# Three coupling ratios from the shift and broadening of a threshold distribution

## Model

I want to infer the coupling ratios of a model flash array from how the threshold distribution of a programmed cell, the victim, changes when its neighbours receive random data. The ratio $g_i\ge 0$ is the victim's threshold shift per unit threshold change of neighbour $i$, taken as constant. Five neighbours are programmed after the victim:

- two on the victim's word line, each with ratio $g_x$;
- the facing cell on the next word line, with ratio $g_y$;
- the two diagonal cells on that next word line, each with ratio $g_d$.

Each neighbour starts from the same fixed erased level and is raised by $k_iD$, where $D$ is the level spacing and $k_i=0,1,\dots,M-1$ with equal probability. The $k_i$ are independent of one another and of the threshold $V_0$ that the victim has just after its own programming. I take $V_0$ to be Gaussian, with mean $m_0$ and standard deviation $s_0$.

I assume that the shifts add linearly, that shifts which neighbours induce in one another are not passed on, and that nothing else moves the victim between readings. Its threshold is then

$$V=V_0+D\sum_i g_ik_i, \tag{1}$$

with the sum running over the neighbours programmed so far.

## Forward problem

Summing powers of the integers gives $\langle k\rangle=(M-1)/2$ and $\langle k^2\rangle=(M-1)(2M-1)/6$. The second and fourth central moments of $k$ are

$$\mu_2=\frac{M^2-1}{12},\qquad \mu_4=\frac{(M^2-1)(3M^2-7)}{240},$$

so its fourth cumulant is $\mu_4-3\mu_2^2=-(M^4-1)/120$.

Cumulants of independent variables add, and scaling a variable by $Dg_i$ multiplies its $n$th cumulant by $(Dg_i)^n$. The Gaussian $V_0$ has no fourth cumulant. From (1), the victim's mean $m$, variance $s^2$ and fourth cumulant $\kappa_4$ are therefore

$$m=m_0+a\sum_i g_i,\qquad s^2=s_0^2+b\sum_i g_i^2,\qquad \kappa_4=-c\sum_i g_i^4, \tag{2}$$

where

$$a=\frac{D(M-1)}{2},\qquad b=\frac{D^2(M^2-1)}{12},\qquad c=\frac{D^4(M^4-1)}{120}.$$

The added variance fixes the sum of the squared ratios. To separate the ratios I combine it with the mean shift and use the programming order.

## Data

The following values are made up for this exercise. The array has $M$ = 4 levels spaced by $D$ = 1.2 V, which gives $a$ = 1.80 V, $b$ = 1.80 V² and $c$ = 4.41 V⁴. Each stage $j$ is read on a separate group of victims programmed to the same target, with thresholds counted from the erased level.

| Stage $j$ | Neighbours programmed | Mean $m_j$ (mV) | Standard deviation $s_j$ (mV) |
|---|---|---|---|
| 0 | none | 2400.3 | 100.2 |
| 1 | the two on the same word line | 2544.0 | 125.3 |
| 2 | all five | 2724.4 | 154.0 |

Each mean has a standard uncertainty $u_m$ = 0.5 mV, and each standard deviation has $u_s$ = 0.3 mV. At stage 2 the excess kurtosis $\gamma=\kappa_4/s_2^4$ is also given, as −0.144 ± 0.004. I treat the seven errors as independent and, until the last section, $D$ as free of error.

## Inversion

Between stages 0 and 1, two equal ratios enter (2). The mean and the variance each give an estimate:

$$g_x=\frac{m_1-m_0}{2a},\qquad g_x'=\sqrt{\frac{s_1^2-s_0^2}{2b}}. \tag{3}$$

I use $g_x$ as the result and keep $g_x'$ as a test of the variance law.

Between stages 1 and 2, the next word line supplies two combinations of two unknowns:

$$p\equiv g_y+2g_d=\frac{m_2-m_1}{a},\qquad q\equiv g_y^2+2g_d^2=\frac{s_2^2-s_1^2}{b}. \tag{4}$$

The data give $p$ = 0.1002 and $q$ = 0.00445. With $\delta=g_y-g_d$, expanding the squares shows that $3q-p^2=2\delta^2$. Hence

$$\delta=\pm\sqrt{\frac{3q-p^2}{2}},\qquad g_y=\frac{p+2\delta}{3},\qquad g_d=\frac{p-\delta}{3}. \tag{5}$$

Real solutions require $q/p^2\ge 1/3$. The branch with $\delta>0$ has $g_d\ge0$ if $q/p^2\le1$, and the branch with $\delta<0$ has $g_y\ge0$ if $q/p^2\le1/2$. My value, $q/p^2$ = 0.443, lies between 1/3 and 1/2. Both branches are therefore admissible, and they reproduce the same means and variances.

## How the errors carry through

I propagate errors to first order and add independent contributions in quadrature, writing $u(\cdot)$ for a standard uncertainty. Differentiating (3) gives

$$u(g_x)=\frac{u_m}{\sqrt2\,a},\qquad u(g_x')=\frac{u_s\sqrt{s_0^2+s_1^2}}{2b\,g_x'}.$$

The estimates are $g_x$ = 0.0399 ± 0.0002 and $g_x'$ = 0.0397 ± 0.0003. They use different data, so their errors are independent. They differ by 0.68 times their combined uncertainty, and the variance law passes this test.

From (4),

$$dp=\frac{dm_2-dm_1}{a},\qquad dq=\frac{2(s_2\,ds_2-s_1\,ds_1)}{b}, \tag{6}$$

so that

$$u(p)=\frac{\sqrt2\,u_m}{a},\qquad u(q)=\frac{2u_s\sqrt{s_1^2+s_2^2}}{b}.$$

These are 3.9 × 10⁻⁴ and 6.6 × 10⁻⁵, and they are independent because $p$ uses the means and $q$ the widths.

The definitions in (4) also give $dp=dg_y+2\,dg_d$ and $dq=2g_y\,dg_y+4g_d\,dg_d$. This linear system has determinant $-4\delta$, and for $\delta\ne0$ its solution is

$$dg_y=\frac{dq-2g_d\,dp}{2\delta},\qquad dg_d=\frac{2g_y\,dp-dq}{4\delta}. \tag{7}$$

Squaring, multiplying and averaging, I obtain

$$u^2(g_y)=\frac{u^2(q)+4g_d^2u^2(p)}{4\delta^2},\qquad u^2(g_d)=\frac{u^2(q)+4g_y^2u^2(p)}{16\delta^2},$$

$$\operatorname{cov}(g_y,g_d)=-\frac{u^2(q)+4g_yg_d\,u^2(p)}{8\delta^2}.$$

The covariance is negative for non-negative ratios, so an overestimate of the facing coupling tends to come with an underestimate of the diagonal one. The correlation coefficient is the covariance divided by $u(g_y)u(g_d)$.

| Branch | $g_y$ | $g_d$ | Correlation coefficient |
|---|---|---|---|
| $\delta>0$ | 0.0606 ± 0.0008 | 0.0198 ± 0.0005 | -0.92 |
| $\delta<0$ | 0.0063 ± 0.0009 | 0.0470 ± 0.0004 | -0.91 |

The uncertainties grow as $1/|\delta|$ when the branches approach each other, so I check the linearisation of the square root in (5). A relative error $\varepsilon$ in $\delta^2$ multiplies $\delta$ by $\sqrt{1+\varepsilon}=1+\varepsilon/2-\varepsilon^2/8+\dots$, in which the quadratic term is $|\varepsilon|/4$ of the linear one. Here

$$u(\varepsilon)=\frac{\sqrt{9u^2(q)+4p^2u^2(p)}}{2\delta^2},$$

which is 0.064. For an error of one standard uncertainty, the quadratic term is thus 1.6% of the linear one.

## Choosing the branch

The branches differ in their sums of fourth powers, so the kurtosis can separate them. By (2), each predicts

$$\gamma=-\frac{cS}{s_2^4},\qquad S=2g_x^4+g_y^4+2g_d^4.$$

These predictions inherit the errors of the means and widths. Inserting (7) into $dS$ cancels the factor $1/\delta$ and leaves

$$dS=8g_x^3\,dg_x+A\,dq-B\,dp,$$

with $A=2(g_y^2+g_yg_d+g_d^2)$ and $B=4g_yg_d(g_y+g_d)$.

In $d\gamma/\gamma=dS/S-4\,ds_2/s_2$, the mean $m_1$ enters through both $g_x$ and $p$, and $s_2$ enters both directly and through $q$. Using (3) and (6), I collect the coefficient of each datum before squaring:

$$\frac{u^2(\gamma)}{\gamma^2}=\frac{u_m^2}{a^2S^2}\left[16g_x^6+(4g_x^3+B)^2+B^2\right]+u_s^2\left[\left(\frac{2As_1}{bS}\right)^2+\left(\frac{2As_2}{bS}-\frac{4}{s_2}\right)^2\right].$$

The branch $\delta>0$ predicts $\gamma$ = -0.148 ± 0.005, and the branch $\delta<0$ predicts -0.116 ± 0.002. I combine each uncertainty in quadrature with that of the given kurtosis. The first prediction then misses the datum by 0.55 combined uncertainties and the second by 6.1, so I keep $\delta>0$.

The added variance $s_2^2-s_1^2$ is even in $\delta$ and matches the data at both $\delta=\pm$0.0407, whereas the fourth cumulant is asymmetric and reaches 1.02 times its given value on the positive branch but only 0.81 times on the negative one. The figure shows each prediction divided by its given value, which for $\kappa_4$ is $\gamma s_2^4$, as $\delta$ varies with $g_x$ = 0.0399 and $p$ = 0.1002 held fixed by the means.

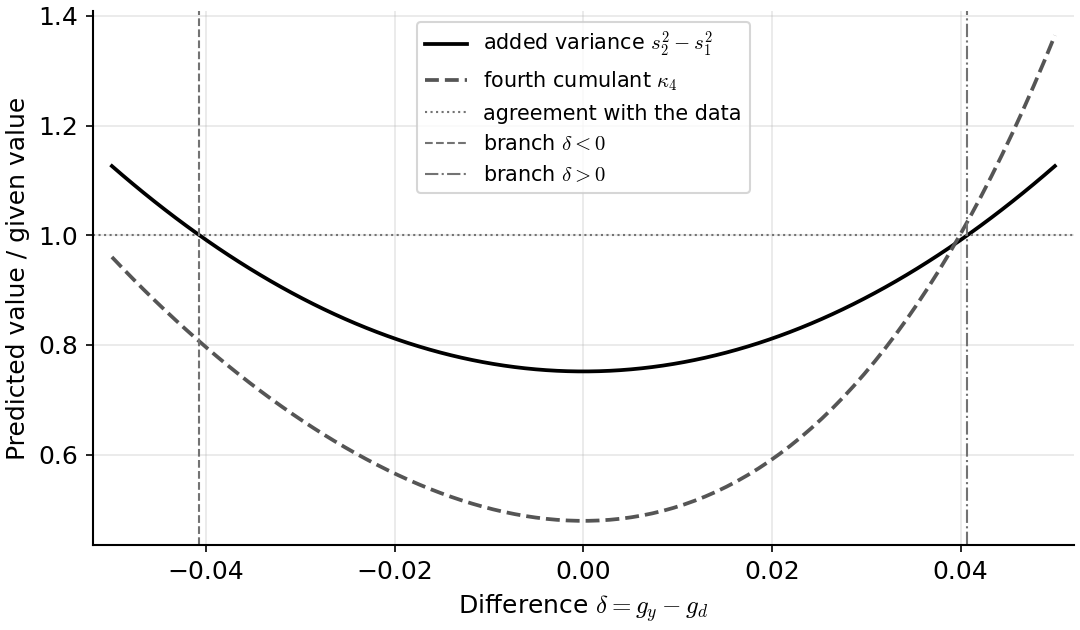

## Result

The coupling ratios of the model array are

- $g_x$ = 0.0399 ± 0.0002,
- $g_y$ = 0.0606 ± 0.0008,
- $g_d$ = 0.0198 ± 0.0005.

Since $a\propto D$ and $b\propto D^2$, equations (3) to (5) make every inferred ratio proportional to $1/D$. An error in the level spacing therefore adds a common relative error $dg_i/g_i=-dD/D$. It leaves $g_x'/g_x$ and the products $Dg_i$ unchanged, so it affects neither the test of the variance law nor the choice of branch.

With these ratios, the five neighbours add to the victim's threshold variance

$$\frac{D^2(M^2-1)}{12}\left(2g_x^2+g_y^2+2g_d^2\right),$$

which is 0.0138 V², the square of 117 mV. The pair on the same word line supplies 42% of it, the facing cell 48% and the diagonal pair 10%. Because the mean weights each neighbour by $g_i$ and the variance by $g_i^2$, the weakly coupled diagonals take a larger share of the mean shift, 22%, than of the variance.